\section{Resistivity times mean free path as a Fermi-surface integral}

The bulk resistivity $\rho$ of a metal depends on its band structure and on its scattering. If all carriers at the Fermi surface have the same mean free path $\lambda$, the product $\rho\lambda$ for a given current direction is determined by the Fermi surface alone. This section derives that statement from the Boltzmann equation, evaluates the resulting integral for a sphere and a spheroid, and applies it to a model metal for an interconnect line.

\subsection{Premises and conventions}

The electron charge is $-e$ with $e>0$. The transport direction is $z$. The following premises are used.

\begin{enumerate}
\item The conductor is a homogeneous crystal without boundaries or magnetic field. A finite set of bands $E_n(\mathbf k)$ describes the carriers. Each band is spin degenerate, so that the index $n$ counts a pair of spin states once, and $E_n(-\mathbf k)=E_n(\mathbf k)$.
\item The velocity is $\mathbf v_n(\mathbf k)=\hbar^{-1}\nabla_{\mathbf k}E_n(\mathbf k)$, with magnitude $v_n=|\mathbf v_n|$. The bands are smooth near the Fermi energy $E_F$, and $v_n\neq0$ on the Fermi surface.
\item A weak static field $\mathcal E$ along $z$ drives the carriers. The response is calculated to first order in $\mathcal E$.
\item Scattering returns the occupation $f_n$ to the Fermi function $f_0(E_n)$ at the rate $1/\tau_n(\mathbf k)$, with
\begin{equation}
\tau_n(\mathbf k)=\frac{\lambda}{v_n(\mathbf k)},
\label{eq:lambda}
\end{equation}
where $\lambda$ is one constant for all states.
\item The crystal is symmetric under a rotation by $\pi$ about the $z$ axis.
\item The temperature tends to zero, and the chemical potential $\mu$ tends to $E_F$.
\end{enumerate}

Integrals over $\mathbf k$ extend over one primitive cell of reciprocal space, and each sheet of the Fermi surface is counted once within this cell.

\subsection{Occupation in the field}

The field exerts the force $-e\mathcal E$ along $z$, so that $\hbar\,\dot k_z=-e\mathcal E$. In a stationary and homogeneous state the drift of the occupation in $\mathbf k$ space balances the scattering:
\begin{equation}
-\frac{e\mathcal E}{\hbar}\frac{\partial f_n}{\partial k_z}
=-\frac{f_n-f_0(E_n)}{\tau_n}.
\label{eq:boltzmann}
\end{equation}
Write $f_n=f_0(E_n)+\delta f_n$. Since $\delta f_n$ is of first order in $\mathcal E$, its contribution to the left side is of second order and is dropped. The chain rule gives
\begin{equation}
\frac{\partial f_0(E_n)}{\partial k_z}
=f_0'(E_n)\frac{\partial E_n}{\partial k_z}
=\hbar v_{n,z}f_0'(E_n),
\end{equation}
where the prime denotes the derivative with respect to energy. Equation~\eqref{eq:boltzmann} therefore yields
\begin{equation}
\delta f_n=e\mathcal E\,\tau_n v_{n,z}f_0'(E_n)
=e\mathcal E\lambda\,\frac{v_{n,z}}{v_n}\,f_0'(E_n).
\label{eq:deltaf}
\end{equation}
At a point with $v_n=0$ the driving term vanishes, and $\delta f_n$ is set to zero there.

This solution conserves the number of carriers. The relation $E_n(-\mathbf k)=E_n(\mathbf k)$ makes $\mathbf v_n$ odd in $\mathbf k$ and $v_n$ even. Hence $\delta f_n$ is odd, and its integral over the reciprocal cell vanishes. The same holds for $\delta f_n/\tau_n$, so the scattering term creates no net charge.

\subsection{Conductivity as an integral over the reciprocal cell}

Per unit volume of the crystal, each band has $2\,d^3k/(2\pi)^3$ states in the element $d^3k$, the factor 2 being the spin degeneracy. The current density is
\begin{equation}
j_z=-2e\sum_n\int\frac{d^3k}{(2\pi)^3}\,v_{n,z}
\left[f_0(E_n)+\delta f_n\right].
\end{equation}
The first term is odd in $\mathbf k$ and integrates to zero. Inserting Eq.~\eqref{eq:deltaf} in the second term and dividing by $\mathcal E$ gives
\begin{equation}
\sigma_{zz}=\frac{e^2\lambda}{4\pi^3}\sum_n\int d^3k\,
\frac{v_{n,z}^2}{v_n}\left[-f_0'(E_n)\right].
\label{eq:volume}
\end{equation}
The minus sign from the charge in the current combines with the negative slope of $f_0$ to make $\sigma_{zz}$ positive.

The resistivity follows from $\sigma_{zz}$ if the conductivity tensor has no elements that couple $z$ to $x$ or $y$. The element $\sigma_{xz}$ has the form of Eq.~\eqref{eq:volume} with $v_{n,z}^2$ replaced by $v_{n,x}v_{n,z}$. The rotation by $\pi$ about $z$ maps the bands onto themselves and changes $(v_x,v_y,v_z)$ into $(-v_x,-v_y,v_z)$. It reverses the sign of the integrand, so $\sigma_{xz}=0$. The same argument gives $\sigma_{yz}=0$, and the tensor is symmetric by its form. Thus
\begin{equation}
\rho\equiv\rho_{zz}=\frac{1}{\sigma_{zz}} .
\label{eq:inverse}
\end{equation}

\subsection{Reduction to the Fermi surface}

Consider two neighbouring surfaces of constant energy in band $n$, at $E$ and $E+dE$. The gradient $\nabla_{\mathbf k}E_n$ is normal to them and has magnitude $\hbar v_n$. Their normal separation is therefore $dk_\perp=dE/(\hbar v_n)$, and the volume element becomes
\begin{equation}
d^3k=dS\,dk_\perp=\frac{dS\,dE}{\hbar v_n}.
\label{eq:coarea}
\end{equation}
Points with $v_n=0$ do not contribute to Eq.~\eqref{eq:volume}, because $v_{n,z}^2/v_n\le v_n$. Define
\begin{equation}
I_z(E)=\sum_n\int_{E_n(\mathbf k)=E}dS\,
\left(\frac{v_{n,z}}{v_n}\right)^2 .
\label{eq:Idef}
\end{equation}
Equations~\eqref{eq:volume} and \eqref{eq:coarea} then combine to
\begin{equation}
\sigma_{zz}=\frac{e^2\lambda}{4\pi^3\hbar}
\int dE\left[-f_0'(E)\right]I_z(E).
\label{eq:thermal}
\end{equation}

The weight $-f_0'(E)$ is positive, integrates to one and concentrates at $\mu$ as the temperature tends to zero. Outside a fixed energy interval around $E_F$ it tends uniformly to zero. The contribution of that region vanishes, since the reciprocal cell has finite volume and the factor $v_{n,z}^2/v_n$ in Eq.~\eqref{eq:volume} is bounded. Inside a sufficiently small interval $I_z(E)$ is continuous, because the bands are smooth and $v_n\neq0$ on the Fermi surface. The energy integral therefore tends to $I_z(E_F)$, written $I_z$ from here on. With Eq.~\eqref{eq:inverse} the result is
\begin{equation}
\boxed{\;
\frac{1}{\rho\lambda}=\frac{e^2}{4\pi^3\hbar}\,I_z,
\qquad
I_z=\sum_n\int_{\mathrm{FS}}dS\left(\frac{v_{n,z}}{v_n}\right)^2 .
\;}
\label{eq:main}
\end{equation}

The right side contains no scattering parameter. If the scattering changes so that $\lambda$ takes another constant value, $\rho$ changes in inverse proportion and the product stays the same.

\subsection{Geometric content}

The velocity is normal to the Fermi surface. With the unit normal $\mathbf n=\mathbf v_n/v_n$, the integral is
\begin{equation}
I_z=\int_{\mathrm{FS}}n_z^2\,dS,
\label{eq:geometry}
\end{equation}
where the integral includes all sheets. The magnitude of the velocity has cancelled. Multiplying $E_n-E_F$ by a positive constant changes every velocity by the same factor but leaves the Fermi surface, and hence $\rho\lambda$, unchanged.

Let $I_x$ and $I_y$ be the corresponding integrals of $n_x^2$ and $n_y^2$. Since $n_x^2+n_y^2+n_z^2=1$,
\begin{equation}
I_x+I_y+I_z=A_F,
\label{eq:sumrule}
\end{equation}
where $A_F$ is the total area of the Fermi surface. In a hexagonal crystal with a sixfold symmetry axis $c$ along $z$, the rotations about this axis make the two basal integrals equal. Denoting them by $I_a$ and the axial integral by $I_c$, one obtains
\begin{equation}
I_a=\frac{A_F-I_c}{2},\qquad
\frac{\rho_a}{\rho_c}=\frac{I_c}{I_a}.
\label{eq:hex}
\end{equation}
The second relation holds because the same $\lambda$ enters both directions.

\subsection{What a varying mean free path changes}

Suppose that $\lambda$ in Eq.~\eqref{eq:lambda} is replaced by a bounded, smooth, positive function $\lambda_n(\mathbf k)$ that is even in $\mathbf k$ and has the symmetry of the crystal. The steps from Eq.~\eqref{eq:boltzmann} to Eq.~\eqref{eq:thermal} remain valid with $\lambda_n$ kept inside the integrals. They give
\begin{equation}
\frac1\rho=\frac{e^2}{4\pi^3\hbar}\,I_z\,\langle\lambda\rangle_z,
\qquad
\langle\lambda\rangle_z=\frac{1}{I_z}
\int_{\mathrm{FS}}\lambda\,n_z^2\,dS .
\label{eq:mean}
\end{equation}
Thus $\rho\langle\lambda\rangle_z$ equals the product in Eq.~\eqref{eq:main}, but the average can depend on the current direction. For a spherical Fermi surface with $\lambda=\lambda_0(1+b\,n_z^2)$ and $b>0$, the angular integrals are
\begin{equation}
\frac{\int n_z^4\,dS}{\int n_z^2\,dS}=\frac35,
\qquad
\frac{\int n_x^2n_z^2\,dS}{\int n_x^2\,dS}=\frac15 .
\end{equation}
Hence $\langle\lambda\rangle_z=\lambda_0(1+3b/5)$ and $\langle\lambda\rangle_x=\lambda_0(1+b/5)$. The resistivities along $x$ and $z$ differ although $I_x=I_z$. This shows why a constant $\lambda$ is a premise of Eq.~\eqref{eq:hex}.

\subsection{Sphere and spheroid}

For one spherical sheet of radius $k_F$, the normal component is $n_z=\cos\theta$, and
\begin{equation}
I_z=2\pi k_F^2\int_0^\pi\cos^2\theta\,\sin\theta\,d\theta
=\frac{4\pi k_F^2}{3},
\qquad
\frac1{\rho\lambda}=\frac{e^2k_F^2}{3\pi^2\hbar}.
\label{eq:sphere}
\end{equation}
This agrees with the Drude formula. A parabolic band of mass $m$ has the density $N=k_F^3/(3\pi^2)$ and the mean free path $\lambda=\hbar k_F\tau/m$, so that
\begin{equation}
\frac{1}{\rho\lambda}=\frac{Ne^2\tau}{m\lambda}
=\frac{Ne^2}{\hbar k_F}=\frac{e^2k_F^2}{3\pi^2\hbar}.
\label{eq:drude}
\end{equation}

A uniaxial case tests the dependence on shape. Let the sheet be a spheroid with semi-axis $p$ in the basal plane and semi-axis $q<p$ along $z$:
\begin{equation}
\mathbf k=(p\sin\theta\cos\varphi,\;p\sin\theta\sin\varphi,\;q\cos\theta).
\end{equation}
The cross product of the two tangent vectors is
\begin{equation}
\partial_\theta\mathbf k\times\partial_\varphi\mathbf k
=(pq\sin^2\theta\cos\varphi,\;pq\sin^2\theta\sin\varphi,\;
p^2\sin\theta\cos\theta).
\end{equation}
Its magnitude gives $dS=p\sin\theta\sqrt{q^2\sin^2\theta+p^2\cos^2\theta}\,d\theta\,d\varphi$, and its direction gives $\mathbf n$. The quantity $n_z^2\,dS$ is the squared $z$ component divided by the magnitude, times $d\theta\,d\varphi$. With $u=\cos\theta$ and $g=p^2-q^2$,
\begin{equation}
I_z=4\pi p^3\int_0^1\frac{u^2\,du}{\sqrt{q^2+g u^2}} .
\label{eq:spheroidint}
\end{equation}
An antiderivative of the integrand is
\begin{equation}
\frac{u\sqrt{q^2+gu^2}}{2g}
-\frac{q^2}{2g^{3/2}}\,\operatorname{arsinh}\frac{\sqrt g\,u}{q}.
\end{equation}
Indeed, the derivative of the first term is $(q^2+2gu^2)/(2g\sqrt{q^2+gu^2})$, and that of the subtracted term is $q^2/(2g\sqrt{q^2+gu^2})$. Their difference is the integrand. Since $q^2+g=p^2$, the limits give
\begin{equation}
I_z=2\pi p^3\left[\frac{p}{g}
-\frac{q^2}{g^{3/2}}\operatorname{arsinh}\frac{\sqrt g}{q}\right].
\label{eq:spheroid}
\end{equation}
For $q\to p$, Eq.~\eqref{eq:spheroidint} returns the spherical value $4\pi p^2/3$.

How does flattening the spheroid divide its area $A_F$ between the axial and basal integrals? The plot shows the shares $I_z/A_F$ and $I_x/A_F$, with $I_y=I_x$, against the semi-axis ratio $q/p$, which alone determines them. As $q/p$ decreases from 1, the axial share rises above the spherical value 1/3 and the basal share falls below it, so that for a common $\lambda$ the resistivity is lower along $z$ than in the basal plane.

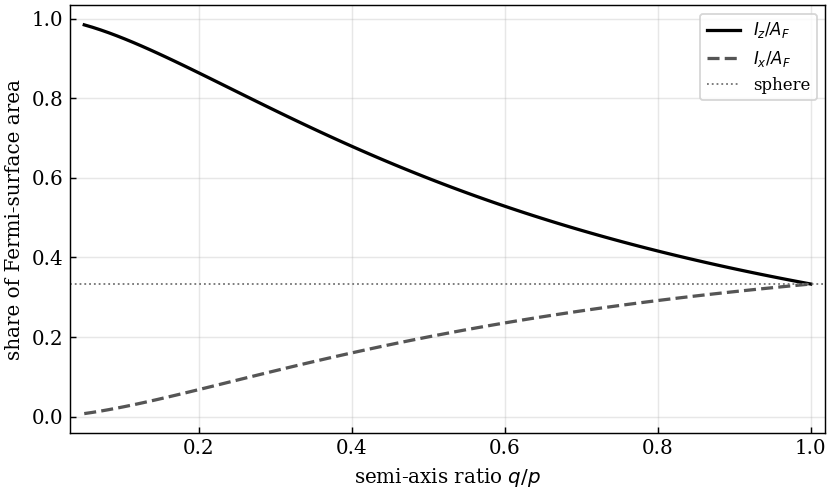

\subsection{Numerical illustration: a hexagonal metal line}

Consider a model hexagonal metal with a sixfold axis $c$, used for a line whose current flows along $c$. Its Fermi surface has three sheets. The areas and axial integrals below are assumed parameters of the model and stand in the place of a table obtained from a band-structure calculation. Each spin-degenerate sheet is listed once.

\begin{center}
\begin{tabular}{ccc}
\hline
Sheet & Area (\AA$^{-2}$) & $\int n_z^2\,dS$ (\AA$^{-2}$)\\
\hline
1 & 14.0 & 5.2\\
2 & 10.0 & 3.4\\
3 & 4.5 & 1.4\\
\hline
Sum & 28.5 & 10\\
\hline
\end{tabular}
\end{center}

The sum in the last column is $I_c$. Equation~\eqref{eq:main} gives
\begin{equation}
\rho_c\lambda=\frac{4\pi^3\hbar}{e^2I_c},
\end{equation}
with the value 5.10 × 10⁻¹⁶ $\Omega\,\mathrm{m^2}$, or 510 $\Omega\,\mathrm{nm^2}$. No mean free path has been needed so far.

For an assumed mean free path of 8 nm, the bulk resistivity along $c$ is 63.7 $\mathrm{n\Omega\,m}$. Halving the mean free path doubles the resistivity to 127 $\mathrm{n\Omega\,m}$ and leaves $\rho_c\lambda$ unchanged.

The area supplies the other direction. Equation~\eqref{eq:hex} gives $I_a$ as 9.25 \AA$^{-2}$, and hence $\rho_a\lambda$ as 551 $\Omega\,\mathrm{nm^2}$. The ratio $\rho_a/\rho_c$ is 1.08, so the model metal has its lower bulk resistivity along the line axis.

The Drude formula checks the prefactor. A sphere with the same integral $I_c$ has the radius $k_F=\sqrt{3I_c/(4\pi)}$, which is 1.55 \AA$^{-1}$. Its resistivity $\hbar k_F/(Ne^2\lambda)$, with $N=k_F^3/(3\pi^2)$ and the first mean free path, is 63.7 $\mathrm{n\Omega\,m}$, in agreement with $\rho_c$.